# Magnetic-dipole lifetime of Li⁺ $2\,{}^3S_1$ with the $1/Z$ correction

## Problem

The level $2\,{}^3S_1$ (configuration $1s2s$) of a two-electron ion of nuclear charge $Z$ decays to the ground level $1\,{}^1S_0$ (configuration $1s^2$) by emitting one photon. Work under the following premises.

- The nucleus is a point charge of infinite mass. The electron has charge $-e$, mass $m$ and $g=2$.
- The electrons obey the Breit–Pauli Hamiltonian, which is complete through order $\alpha^2$, and $(Z\alpha)^2\ll1$.
- The radiation field acts in first order.
- The electron repulsion is treated in first-order perturbation theory, with $1/Z$ as the parameter.
- The lifetime $\tau$ is the inverse of the one-photon rate $\Gamma$.

Data:

| Quantity | Value |
|---|---|
| Nuclear charge $Z$ of Li⁺ | 3 |
| Inverse fine-structure constant $1/\alpha$ | 137.036 |
| Electron rest energy $mc^2$ | 5.1100 × 10⁵ eV |
| Hartree energy $E_h=\alpha^2mc^2$ | 27.211 eV |
| $\hbar$ | 6.5821 × 10⁻¹⁶ eV s |

**(a)** Show that the nonrelativistic magnetic-dipole (M1) element vanishes for $2s_{1/2}\to1s_{1/2}$ in a one-electron ion and for $2\,{}^3S_1\to1\,{}^1S_0$.

**(b)** Derive the M1 operator for these transitions through order $\alpha^2$, retardation included.

**(c)** Find the one-electron M1 rate, and the two-electron rate at large $Z$.

**(d)** Find the $1/Z$ corrections to the frequency, the matrix element and the rate of the two-electron transition.

**(e)** Evaluate the photon energy, the transition moment and the lifetime of Li⁺, first at leading order, then with the frequency and the matrix element each taken through first order in $1/Z$.

## Solution

### Conventions and rate formula

Neither transition changes the parity. The angular momenta $\tfrac12\to\tfrac12$ and $1\to0$ each require a photon of angular momentum 1. The photon is therefore M1.

Write the coupling to the photon as $H'=\mu_B\,\mathbf M\cdot\mathbf B$. Here $\mathbf B$ is the magnetic field of the wave at the nucleus, $\mu_B=e\hbar/2m$, and $\mathbf M$ is dimensionless. For an upper state $i$, lower states $f$ and photon energy $\hbar\omega=E_i-E_f$, the golden rule gives the magnetic-dipole emission formula

$$
\Gamma=\frac{\mu_0\mu_B^2\,\omega^3}{3\pi\hbar c^3}\sum_f\left|\langle f|\mathbf M|i\rangle\right|^2
=\frac{\alpha}{3\hbar}\,\frac{(\hbar\omega)^3}{(mc^2)^2}\sum_f\left|\langle f|\mathbf M|i\rangle\right|^2 .\tag{1}
$$

The second form uses $\mu_0e^2=4\pi\alpha\hbar/c$. By rotational invariance $\Gamma$ is the same for every sublevel of the upper level.

The derivation uses atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, energies in $E_h$ and rates in $E_h/\hbar$. Then $c=1/\alpha$, $\mu_B=\tfrac12$, the photon wave number is $k=\alpha\omega$, and the prefactor of the sum in (1) is $\alpha^5\omega^3/3$.

The nonrelativistic Hamiltonian is

$$
H=\sum_i\frac{p_i^2}{2}+V,\qquad V=-\sum_i\frac{Z}{r_i}+\frac1{r_{12}},\qquad \mathbf r_{ij}=\mathbf r_i-\mathbf r_j .
$$

For one electron the repulsion is absent.

### (a) The leading element vanishes

Without relativity and for $kr\to0$ the operator is

$$
\mathbf M_0=\mathbf L+2\mathbf S=\mathbf J+\mathbf S .
$$

It does not act on radial functions. For one electron its element is proportional to the overlap $\langle1s|2s\rangle=0$. For two electrons both $\mathbf L$ and $\mathbf S$ annihilate the ${}^1S_0$ state.

The order-$\alpha^2$ corrections to the states leave this element zero.

- One electron: $j=\tfrac12$ and even parity fix $l=0$. The two corrected radial functions are eigenfunctions of one Hermitian operator with different energies, so they stay orthogonal.
- Two electrons: $\mathbf J$ annihilates the corrected ground state, which has $J=0$. The operator $\mathbf S$ annihilates the uncorrected ground state. Acting on the uncorrected upper state, $\mathbf S$ gives a ${}^3S_1$ state, which is orthogonal to the $J=0$ correction of the ground state.

The amplitude of order $\alpha^2$ is thus the $\alpha^2$ correction to the *operator*, taken between *nonrelativistic* states.

### (b) The operator through order $\alpha^2$

Both nonrelativistic states have $L=0$, so the part of an operator that contributes is its scalar part under rotations of the orbital coordinates. The vector index of $\mathbf M$ must then be carried by a spin.

Let $\mathbf A$ be the vector potential of the wave, $\boldsymbol\pi_i=\mathbf p_i+\mathbf A(\mathbf r_i)$, and $\boldsymbol\sigma_i$ the Pauli matrices of electron $i$. The Breit–Pauli terms that contain both a spin and the wave are

$$
H_\sigma=\sum_i\Big[\tfrac12\boldsymbol\sigma_i\cdot\mathbf B(\mathbf r_i)
-\frac{\alpha^2}{8}\big(\pi_i^2+\boldsymbol\sigma_i\cdot\mathbf B(\mathbf r_i)\big)^2
+\frac{\alpha^2}{8}\boldsymbol\sigma_i\cdot(\mathbf E_i\times\boldsymbol\pi_i-\boldsymbol\pi_i\times\mathbf E_i)
+\frac{\alpha^2}{2}\sum_{j\ne i}\frac{\boldsymbol\sigma_i\cdot(\mathbf r_{ij}\times\boldsymbol\pi_j)}{r_{ij}^3}\Big].
$$

In order, these are the Zeeman, mass-correction, spin–orbit and spin–other-orbit terms. The electric field at electron $i$ is $\mathbf E_i=\nabla_iV-\partial_t\mathbf A(\mathbf r_i)$.

Take the component of the wave proportional to $e^{-i\omega t}$, which drives absorption. The emission element is the complex conjugate. In terms that already carry $\alpha^2$, use the M1 field at lowest order in $kr$, namely $\mathbf A=\tfrac12\mathbf B\times\mathbf r$.

Between $L=0$ states a product $x_\mu y_\nu$ of components of two orbital vectors may be replaced by $\tfrac13\delta_{\mu\nu}\,\mathbf x\cdot\mathbf y$. Hence

$$
\mathbf x\times\mathbf A(\mathbf r)=\tfrac12\big[\mathbf B\,(\mathbf x\cdot\mathbf r)-\mathbf r\,(\mathbf x\cdot\mathbf B)\big]\;\to\;\tfrac13(\mathbf x\cdot\mathbf r)\,\mathbf B .\tag{2}
$$

Each correction linear in the wave takes the form $\tfrac12\alpha^2\,\boldsymbol\sigma_i\cdot\mathbf B$ times an orbital scalar. There are five such scalars.

**1. Retardation.** The average of $e^{i\mathbf k\cdot\mathbf r}$ over the directions of $\mathbf r$ is $\sin(kr)/kr=1-k^2r^2/6+\dots$ With $k=\alpha\omega$, the Zeeman term contributes

$$
-\tfrac16\,\omega^2r_i^2 .
$$

**2. Mass correction.** The cross term of the square is $-\tfrac14\alpha^2p_i^2\,\boldsymbol\sigma_i\cdot\mathbf B$. It contributes

$$
-\tfrac12\,p_i^2 .
$$

**3. Spin–orbit term, static field.** The part linear in $\mathbf A$ is $\tfrac14\alpha^2\boldsymbol\sigma_i\cdot(\nabla_iV\times\mathbf A)$. By (2) it contributes

$$
\tfrac16\,\mathbf r_i\cdot\nabla_iV .
$$

**4. Spin–orbit term, field of the wave.** Here $\mathbf E=i\omega\mathbf A$. The same averaging, with the order of $\mathbf r$ and $\mathbf p$ kept, gives

$$
\mathbf E\times\mathbf p-\mathbf p\times\mathbf E\;\to\;-\tfrac13\,\omega\,G\,\mathbf B,\qquad
G=i(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r)=2\,\mathbf r\cdot\nabla+3 .
$$

The scalar is $-\omega G_i/12$. In the absorption element the upper state stands on the left, so $\omega G_i$ may be replaced by the commutator $[H,G_i]=2(p_i^2-\mathbf r_i\cdot\nabla_iV)$. The contribution is

$$
-\tfrac16\,p_i^2+\tfrac16\,\mathbf r_i\cdot\nabla_iV .
$$

**5. Spin–other-orbit term.** Apply (2) with $\mathbf x=\mathbf r_{ij}$ and $\mathbf A(\mathbf r_j)$. The contribution is

$$
\frac{\mathbf r_{ij}\cdot\mathbf r_j}{3r_{ij}^3}.
$$

Now add the five, using $\mathbf r_i\cdot\nabla_iV=Z/r_i-\mathbf r_i\cdot\mathbf r_{ij}/r_{ij}^3$. The two-electron parts of 3, 4 and 5 combine to

$$
\frac{(\mathbf r_j-\mathbf r_i)\cdot\mathbf r_{ij}}{3r_{ij}^3}=-\frac1{3r_{12}} .
$$

This scalar is the same for both electrons. It therefore multiplies $\boldsymbol\sigma_1+\boldsymbol\sigma_2=2\mathbf S$, which annihilates the singlet, and it drops out. What remains is a sum of one-electron operators:

$$
\boxed{\;\mathbf M=\alpha^2\sum_i\boldsymbol\sigma_i\,q_i,\qquad q=-\frac23\,p^2+\frac{Z}{3r}-\frac{\omega^2r^2}{6}\;}\tag{3}
$$

With $r\sim1/Z$, $p\sim Z$ and $\omega\sim Z^2$, each of the three terms of $\alpha^2q$ is of order $(Z\alpha)^2$. Retardation enters at the same order as the relativistic terms.

### (c) Rates at leading order

From here on measure lengths in $a_0/Z$ and energies in $Z^2E_h$. Define

$$
h=\frac{p^2}{2}-\frac1r,\qquad \omega=Z^2\epsilon,\qquad q=Z^2\hat q .
$$

Eliminating $p^2=2h+2/r$ from (3) gives

$$
\hat q=-\frac43\,h-\frac1r-\frac{\epsilon^2r^2}{6}.\tag{4}
$$

The $1s$ and $2s$ radial functions, normalized with the weight $r^2dr$, are

$$
a(r)=2e^{-r},\qquad b(r)=\frac1{\sqrt2}\Big(1-\frac r2\Big)e^{-r/2}.
$$

Their eigenvalues of $h$ are $-\tfrac12$ and $-\tfrac18$, so the unperturbed frequency is $\epsilon_0=\tfrac38$.

**One electron.** With $\int_0^\infty r^ne^{-sr}dr=n!/s^{n+1}$,

$$
\langle a|h|b\rangle=0,\qquad
\langle a|r^{-1}|b\rangle=\frac{4\sqrt2}{27},\qquad
\langle a|r^2|b\rangle=-\frac{512\sqrt2}{243}.
$$

Since $\epsilon_0^2/6=3/128$,

$$
q_{ab}\equiv\langle a|\hat q|b\rangle=-\frac{4\sqrt2}{27}+\frac{4\sqrt2}{81}=-\frac{8\sqrt2}{81}.\tag{5}
$$

The second term is retardation. It cancels one third of the first.

The sum over final spin states is $\sum_f|\langle f|\boldsymbol\sigma|i\rangle|^2=\langle\boldsymbol\sigma^2\rangle=3$. Equation (1) then gives $\Gamma_1=\alpha^9Z^{10}\epsilon_0^3\,q_{ab}^2$ in atomic units, with

$$
\epsilon_0^3\,q_{ab}^2=\frac{27}{512}\cdot\frac{128}{6561}=\frac1{972}.
$$

Restoring the unit of rate, $E_h/\hbar=\alpha^2mc^2/\hbar$,

$$
\boxed{\;\Gamma_1=\frac{\alpha^9Z^{10}}{972}\,\frac{E_h}{\hbar}=\frac{\alpha\,(Z\alpha)^{10}}{972}\,\frac{mc^2}{\hbar}\;}\tag{6}
$$

Numerically, $\Gamma_1/Z^{10}$ = 2.496 × 10⁻⁶ s⁻¹. Of the ten powers of $Z$, six come from $\omega^3$ and four from the squared matrix element.

**Two electrons.** Split the operator by exchange symmetry:

$$
\boldsymbol\sigma_1\hat q_1+\boldsymbol\sigma_2\hat q_2=\mathbf S\,(\hat q_1+\hat q_2)+\tfrac12(\boldsymbol\sigma_1-\boldsymbol\sigma_2)(\hat q_1-\hat q_2).
$$

The first term annihilates the singlet. For the second, choose the triplet sublevel with zero projection. The operator $\tfrac12(\sigma_{1z}-\sigma_{2z})$ turns this spin state into the singlet with coefficient 1. The $x$ and $y$ components change the projection and have no element. The spin sum is therefore 1.

Let $\Psi_S$ be the symmetric spatial function of the singlet and $\Psi_T$ the antisymmetric one of the triplet, both real and normalized. Then

$$
\Gamma=\frac13\,\alpha^9Z^{10}\epsilon^3Q^2\,\frac{E_h}{\hbar},\qquad
Q=\langle\Psi_S|\hat q_1-\hat q_2|\Psi_T\rangle=2\langle\Psi_S|\hat q_1|\Psi_T\rangle .\tag{7}
$$

At large $Z$ the functions reduce to

$$
\Psi_S^{(0)}=a(1)\,a(2),\qquad
\Psi_T^{(0)}=\frac{b(1)\,a(2)-a(1)\,b(2)}{\sqrt2}.
$$

These give $\epsilon=\epsilon_0$ and $Q=\sqrt2\,q_{ab}=-16/81$, so

$$
\Gamma_0=\frac23\,\Gamma_1=\frac{\alpha\,(Z\alpha)^{10}}{1458}\,\frac{mc^2}{\hbar}.\tag{8}
$$

The factor $\tfrac23$ is the product of 2, from the squared spatial element, and $\tfrac13$, from the ratio of the spin sums. Numerically, $\Gamma_0/Z^{10}$ = 1.664 × 10⁻⁶ s⁻¹.

### (d) First order in $1/Z$

In the scaled units the Hamiltonian is $h_1+h_2+1/(Zr_{12})$. Expand each state and its energy:

$$
\Psi=\Psi^{(0)}+\frac{\Psi^{(1)}}{Z}+\dots,\qquad E=E^{(0)}+\frac{E^{(1)}}{Z}+\dots
$$

Choose $\langle\Psi^{(0)}|\Psi^{(1)}\rangle=0$, which preserves the norm through first order. The configuration $1s2p$ is degenerate with $1s2s$, but it has odd parity and does not mix with it. The first-order equation is

$$
\big(h_1+h_2-E^{(0)}\big)\Psi^{(1)}=\Big(E^{(1)}-\frac1{r_{12}}\Big)\Psi^{(0)},\tag{9}
$$

with $E_S^{(0)}=-1$ and $E_T^{(0)}=-\tfrac58$.

**Frequency.** Between $s$ orbitals $1/r_{12}$ reduces to its monopole part $1/\max(r_1,r_2)$. Integrating it over one electron with the densities $a^2$ and $ab$ gives the potentials

$$
V_{aa}(r)=\frac1r-\Big(1+\frac1r\Big)e^{-2r},\qquad
V_{ab}(r)=\frac{2\sqrt2}{27}\,(2+3r)\,e^{-3r/2}.
$$

The first-order energies are

$$
E_S^{(1)}=\langle a|V_{aa}|a\rangle=\frac58,\qquad
E_T^{(1)}=\langle b|V_{aa}|b\rangle-\langle b|V_{ab}|a\rangle=\frac{17}{81}-\frac{16}{729}=\frac{137}{729}.
$$

Hence

$$
\epsilon=\frac38\Big(1-\frac\eta Z\Big),\qquad \eta=\frac83\Big(\frac58-\frac{137}{729}\Big),\tag{10}
$$

and $\eta$ = 1.1655. The repulsion raises the ground level more than the triplet, so it lowers the frequency.

**Reduction to three radial functions.** The operator in the last form of (7) acts on electron 1. In each first-order term of $Q$, one of the two states is unperturbed and holds electron 2 in the orbital $a$ or $b$. Three projections of the first-order functions therefore suffice:

$$
u=\langle a(2)|\Psi_S^{(1)}\rangle,\qquad
v=\langle b(2)|\Psi_S^{(1)}\rangle,\qquad
w=\sqrt2\,\langle a(2)|\Psi_T^{(1)}\rangle .
$$

The brackets integrate over electron 2, which leaves $s$-type functions of $r_1$. For any operator $O$ acting on electron 1, through first order,

$$
\sqrt2\,\langle\Psi_S|O_1|\Psi_T\rangle=\langle a|O|b\rangle+\frac{\Delta[O]}{Z},\qquad
\Delta[O]=\langle u|O|b\rangle-\langle v|O|a\rangle+\langle a|O|w\rangle .\tag{11}
$$

Project (9) on $a(2)$ and $b(2)$ for the singlet, and on $a(2)$ for the triplet:

$$
\begin{aligned}
\big(h+\tfrac12\big)\,u&=\big(\tfrac58-V_{aa}\big)\,a,\\
\big(h+\tfrac78\big)\,v&=-V_{ab}\,a,\\
\big(h+\tfrac18\big)\,w&=\big(\tfrac{137}{729}-V_{aa}\big)\,b+V_{ab}\,a .
\end{aligned}\tag{12}
$$

The condition $\langle\Psi^{(0)}|\Psi^{(1)}\rangle=0$ becomes $\langle a|u\rangle=0$ and $\langle b|w\rangle=0$.

The operator $h+\tfrac78$ is positive and can be inverted. The first and third operators annihilate $a$ and $b$ respectively, and the values of $E^{(1)}$ make their right sides orthogonal to these orbitals. Add the projector $|a\rangle\langle a|$ to the first operator and $|b\rangle\langle b|$ to the third. Both become invertible, and the solutions obey the two orthogonality conditions.

**Matrix element.** The operator (4) itself depends on $Z$ through $\epsilon^2=\epsilon_0^2(1-2\eta/Z+\dots)$. This changes $\langle a|\hat q|b\rangle$ by

$$
\frac{3\eta}{64Z}\,\langle a|r^2|b\rangle=\frac{\eta\,q_{ab}}{Z}.
$$

Let $\hat q_0$ be the operator (4) at $\epsilon=\epsilon_0$. Adding the change of the states from (11),

$$
Q=\sqrt2\,q_{ab}\Big(1-\frac\xi Z\Big),\qquad \xi=-\eta-\frac{\Delta[\hat q_0]}{q_{ab}}.\tag{13}
$$

Since $\hat q_0$ is Hermitian, $\Delta[\hat q_0]$ consists of overlaps of $u$, $v$ and $w$ with the known functions

$$
\hat q_0\,a=\Big(\frac23-\frac1r-\frac{3r^2}{128}\Big)a,\qquad
\hat q_0\,b=\Big(\frac16-\frac1r-\frac{3r^2}{128}\Big)b .
$$

**Solution of the radial equations.** Expand $u$, $v$ and $w$ in the 16 functions $e^{-r}L_n^{(1)}(2r)$, $n=0,\dots,15$, where $L_n^{(1)}$ is an associated Laguerre polynomial. Project each equation of (12), with its projector added, on the same functions. Every integral is a sum of terms $n!/s^{n+1}$, and three linear systems of size 16 result. Their solutions give these dimensionless elements:

| Element | Value |
|---|---|
| $\langle u\vert\hat q_0\vert b\rangle$ | 0.18520 |
| $\langle v\vert\hat q_0\vert a\rangle$ | 0.11941 |
| $\langle a\vert\hat q_0\vert w\rangle$ | 0.13904 |
| $\Delta[\hat q_0]$ | 0.20483 |
| $q_{ab}$ | -0.13968 |

Equation (13) gives $\xi$ = 0.3010. A basis of 12 functions gives 0.3010.

**Check of $u$, $v$ and $w$.** The commutator $[H,r_1^2]=-G_1$ implies $\epsilon\,\langle\Psi_S|r_1^2|\Psi_T\rangle=\langle\Psi_S|G_1|\Psi_T\rangle$ at each order in $1/Z$. By (10) and (11) its first-order part is

$$
\epsilon_0\big(\Delta[r^2]-\eta\,\langle a|r^2|b\rangle\big)=\Delta[G].
$$

The computed functions give 0.1743 on the left and 0.1743 on the right.

**Rate.** Insert (10) and (13) in (7):

$$
\boxed{\;\Gamma=\frac{\alpha\,(Z\alpha)^{10}}{1458}\,\frac{mc^2}{\hbar}\,\Big(1-\frac\eta Z\Big)^3\Big(1-\frac\xi Z\Big)^2\;}\tag{14}
$$

Expanded in $1/Z$, this is

$$
\Gamma=\Gamma_0\Big[1-\frac CZ+O(Z^{-2})\Big],\qquad C=3\eta+2\xi ,
$$

with $C$ = 4.099. The factor $\omega^3$ supplies 3.497 of this coefficient and the squared matrix element supplies 0.602.

### (e) Numbers for Li⁺

For $Z$ = 3 the relativistic parameter is $(Z\alpha)^2$ = 4.793 × 10⁻⁴.

**Photon energy.** At leading order $\hbar\omega_0=\tfrac38Z^2E_h$ = 91.84 eV. The factor $1-\eta/Z$ = 0.6115 lowers it to $\hbar\omega$ = 56.16 eV.

**Transition moment.** Its magnitude is $\mu_BM$, with $M=(Z\alpha)^2|Q|$. At leading order $M=\tfrac{16}{81}(Z\alpha)^2$ = 9.467 × 10⁻⁵. The factor $1-\xi/Z$ = 0.8997 lowers it to $M$ = 8.517 × 10⁻⁵.

**Rate.** In the second form of (1), the energies combine to

$(\hbar\omega)^3/(mc^2)^2$ = (56.16 eV)³ / (5.110 × 10⁵ eV)² = 6.783 × 10⁻⁷ eV,

and the prefactor is $\alpha/3\hbar$ = 3.696 × 10¹² eV⁻¹ s⁻¹. Therefore

$\Gamma$ = (3.696 × 10¹² eV⁻¹ s⁻¹) × (6.783 × 10⁻⁷ eV) × (8.517 × 10⁻⁵)² = 0.0182 s⁻¹.

| Quantity | Leading order, eq. (8) | With $1/Z$ corrections, eq. (14) |
|---|---|---|
| Photon energy (eV) | 91.8 | 56.2 |
| Transition moment ($\mu_B$) | 9.47 × 10⁻⁵ | 8.52 × 10⁻⁵ |
| Rate (s⁻¹) | 0.0982 | 0.0182 |
| Lifetime (s) | 10.2 | 55.0 |

The lower frequency multiplies the rate by 0.229, and the smaller moment multiplies it by 0.809. Together they lengthen the lifetime by a factor of 5.40.

**Dependence on the form of the truncation.** First-order theory fixes $C$ and leaves the $Z^{-2}$ term of the rate open. For Li⁺ $C>Z$, so the linear form $\Gamma_0(1-C/Z)$ is negative and cannot serve as a rate.

The screened-charge form $\Gamma_0(1-s/Z)^{10}$, with $s=C/10$ = 0.410, is positive and has the same $1/Z$ term as (14). It gives a lifetime of 44 s. The two forms first differ at order $Z^{-2}$, so a choice between them requires the second-order energies and states.

How much does the form of the truncation matter as the nuclear charge falls? The plot shows $\Gamma/\Gamma_0$ against $1/Z$ for (14), the screened-charge form and the linear form, which all start from 1 with the same slope $-C$ and so agree at large $Z$. The linear form turns negative below $Z$ = 4.1, while the other two stay positive and separate slowly, reaching 0.19 for (14) and 0.23 for the screened charge at Li⁺.

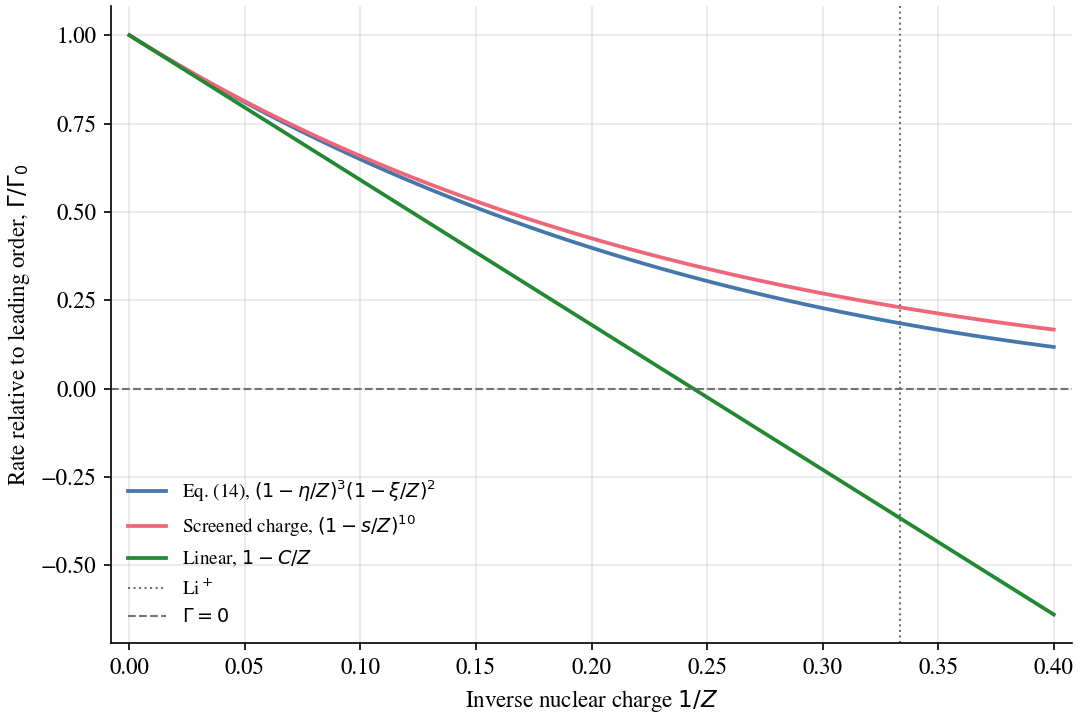

**Answer.** With the frequency and the matrix element each taken through first order in $1/Z$, the $2\,{}^3S_1$ level of Li⁺ has an M1 rate of 0.018 s⁻¹ and a lifetime of **55 s**, against 10 s at leading order.